Q: Can I keep my stored DTW envelopes if I let the warping run a little further?

I compare friction traces from a CMP tool with stored reference traces. Each trace has 600 samples taken at 10 Hz. To avoid computing every dynamic time warping (DTW) distance, I use the envelope bound: for equal-length traces and warping limited to r samples, the DTW distance with squared local cost is at least the square root of the summed squared distances of x_i outside the envelope [min y_j, max y_j], |j−i| ≤ r. My envelopes were built with r = 15. If the bound exceeds my threshold of 0.11, I discard the reference without computing its distance.

Some wafers clear late, so I now let DTW warp by up to 18 samples. I did not rebuild the envelopes. Is the discard rule still safe? If not, how much do I have to take off the bound?

A: No, it is not safe. The bound needs the envelope to cover every sample that the warping may reach. If the warping may reach k samples further than the envelope, the first correction is a subtraction:

    B(r) − Σ d_i e_i / B(r)

Here B(r) is your present bound, d_i is the distance of x_i outside the old envelope, and e_i is how far the envelope edge facing x_i moves when the window grows from r to r+k. The corrected value is a valid lower bound for the wider warping. In the model worked out below, with your r and k, the correction is 34 % of B(r), and leaving it out discards a reference that should have been kept.

CONVENTIONS

The traces are x_1…x_n and y_1…y_n. A warping path is a list of cells (i, j) that starts at (1, 1) and ends at (n, n). Each step raises i by 1, or j by 1, or both by 1. A cell costs (x_i − y_j)², and all cells have weight 1. DTW(r) is the square root of the smallest total cost among paths whose cells all satisfy |j−i| ≤ r. There is no division by path length.

L_i(r) and U_i(r) are the minimum and maximum of y_j over |j−i| ≤ r, with the window cut off at the trace ends. Then

    d_i = x_i − U_i(r)   if x_i > U_i(r)
    d_i = L_i(r) − x_i   if x_i < L_i(r)
    d_i = 0              otherwise

and B(r) = √(Σ d_i²), summed over i = 1…n.

WHERE THE WARPING LIMIT ENTERS

The proof of DTW(r) ≥ B(r) has three steps.

1. Along a path, i goes from 1 to n in steps of 0 or 1. So each i occurs in at least one cell. Pick one such cell (i, j) for each i.

2. The picked cell satisfies |j−i| ≤ r. So y_j lies between L_i(r) and U_i(r), and (x_i − y_j)² ≥ d_i².

3. The cells that were not picked cost at least 0. So the total cost of the path is at least Σ d_i². This holds for each permitted path, hence for the cheapest one. Take the square root.

The limit r is used in step 2. If a path may go out to |j−i| = r+k, then y_j can lie outside the old envelope and closer to x_i than its edge, and the inequality in step 2 can fail.

Three samples are enough to see this. Take x = (0, 0, 1) and y = (0, 1, 1), with an envelope built for r = 0. The envelope is then y itself, so d = (0, 1, 0) and B(0) = 1. Now allow warping by one sample. The path (1,1), (2,1), (3,2), (3,3) pairs equal values throughout, so DTW(1) = 0. The old bound claims at least 1 for a distance that is 0.

THE FIRST CORRECTION

With the wider window, the same three steps give DTW(r+k) ≥ B(r+k). What remains is to relate B(r+k) to the B(r) you already have.

Widening the window can raise U_i and lower L_i, but it cannot do the opposite. For a sample with d_i > 0, let e_i ≥ 0 be the movement of the edge facing it:

    e_i = U_i(r+k) − U_i(r)   if x_i is above the old envelope
    e_i = L_i(r) − L_i(r+k)   if x_i is below it

For samples with d_i = 0, set e_i = 0. They were inside the old envelope and stay inside the new one. The new distances are therefore

    d_i' = max(0, d_i − e_i)

Since d_i' ≥ d_i − e_i and d_i ≥ 0,

    Σ d_i d_i' ≥ Σ d_i² − Σ d_i e_i = B(r)² − Σ d_i e_i

By the Cauchy–Schwarz inequality, the left side is at most B(r)·B(r+k). Divide by B(r), assumed positive:

    DTW(r+k) ≥ B(r+k) ≥ B(r) − C,   with C = Σ d_i e_i / B(r)

If B(r) = 0, there is nothing to correct, because B(r+k) is then 0 as well.

To see that C is the first-order term, let the edges move by t·e_i, with t small enough that t·e_i ≤ d_i for each i. The bound becomes

    √(B² − 2t Σ d_i e_i + t² Σ e_i²) = B − tC + t² (Σ e_i² − C²)/(2B) + …

where B means B(r). The linear term is −C. The quadratic term is not negative, because Cauchy–Schwarz also gives C² ≤ Σ e_i².

That last inequality gives you a correction that does not depend on the incoming trace. For each i, let h_i be the larger of the two edge movements, upper and lower. Then e_i ≤ h_i, and

    DTW(r+k) ≥ B(r) − H,   with H = √(Σ h_i²)

H belongs to the reference alone, so one stored number per reference covers every incoming trace x of the same length.

HOW LARGE IT IS FOR YOUR TRACES

Your envelope reaches r = 15 samples, or 1.5 s. Your warping reaches r+k = 18 samples, or 1.8 s. So k = 3.

The size of C depends on the shape of the traces, so I use a model. The reference friction coefficient is flat up to sample q, rises linearly by A over w samples, and is flat again. The incoming trace has the same shape, but it is late by the full r+k samples and lower by a constant D:

    x_i = y_(i−r−k) − D

where y before sample 1 is continued at its starting level. The assumed values are q = 300, w = 20 (a rise lasting 2.0 s), A = 0.1 and D = 0.004. The late rise still ends before the trace does.

Since y never falls, the lower edge of the envelope at i is y_(i−r), with the same continuation. The incoming trace lies below it, so

    e_i = y_(i−r) − y_(i−r−k)
    d_i = D + e_i

The friction coefficient, measured from the reference's starting level, is plotted against the sample number i around the late rise, for r = 15, k = 3, q = 300, w = 20, A = 0.1 and D = 0.004. The incoming trace stays a constant D below the new lower edge, but during the rise it falls further below the old one. The vertical gap between the two edges is e_i.

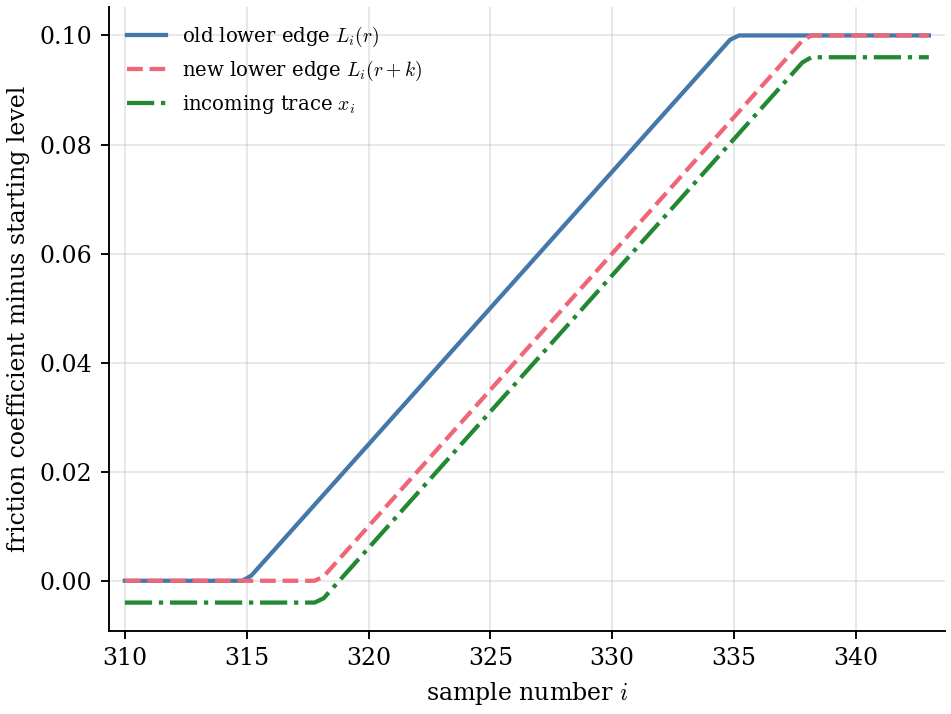

Two sums are needed. The first telescopes: Σ e_i = kA. For the second, put u = i − r − q. For k ≤ w, e_i in units of A/w is

    u          for u = 1…k
    k          for u = k+1…w
    w + k − u  for u = w+1…w+k−1

and 0 elsewhere. Adding the squares gives

    Σ e_i² = (A/w)² [w k² − k(k² − 1)/3]

From these,

    B(r)² = nD² + 2DkA + Σ e_i²
    C = (DkA + Σ e_i²)/B(r)
    B(r+k) = D√n

The true distance can be enclosed as well. Hold j = 1 while i runs from 1 to r+k+1, then follow j = i−r−k until i = n, then hold i = n while j runs up to n. This path has n+r+k cells, and each costs D². Therefore

    D√n ≤ DTW(r+k) ≤ D√(n+r+k)

For your k = 3 the numbers are:

    old bound B(r)                  0.1277
    first correction C              0.0431
    corrected bound B(r) − C        0.0846
    rebuilt bound B(r+k)            0.0980
    upper limit on DTW(r+k)         0.0994

The old bound is above your threshold of 0.11, so your rule discards this reference. The true distance is below the threshold, so the discard is wrong. The corrected bound is below the threshold too, and the reference goes on to the full DTW computation, as it should.

The correction removes more than the rebuilt envelope does: 0.0431 against 0.0297. The quadratic term from the expansion, taken at t = 1, gives back 0.0096 of the difference.

The whole correction comes from the 22 samples where e_i is not 0. 

Here is the same model for other values of k, with the delay set to r+k each time:

    k | delay (s) | B(r) | C | B(r) − C | upper limit on DTW(r+k)
    1 | 1.6 | 0.1044 | 0.0086 | 0.0958 | 0.0993
    2 | 1.7 | 0.1147 | 0.0240 | 0.0907 | 0.0994
    3 | 1.8 | 0.1277 | 0.0431 | 0.0846 | 0.0994
    4 | 1.9 | 0.1425 | 0.0639 | 0.0786 | 0.0995
    5 | 2.0 | 0.1584 | 0.0852 | 0.0732 | 0.0996

In each row the old bound exceeds the upper limit on the true distance. So in this model a single extra sample of warping already breaks the uncorrected bound.

WHAT TO CHANGE IN YOUR RULE

If you can rebuild the envelopes, build them with r+k = 18 and use B(r+k). It is at least as large as B(r) − C, so it discards at least as many references at the same threshold, and each discard is safe.

If you want to keep the old envelopes, store H for each reference and discard when B(r) − H exceeds the threshold. In the model, the upper and lower edges move at different samples, because w < 2r + 2. Each edge contributes the same sum of squares, so

    H = √(2 Σ e_i²) = 0.0927

With this reference, a discard is safe once B(r) exceeds 0.2027 instead of 0.11.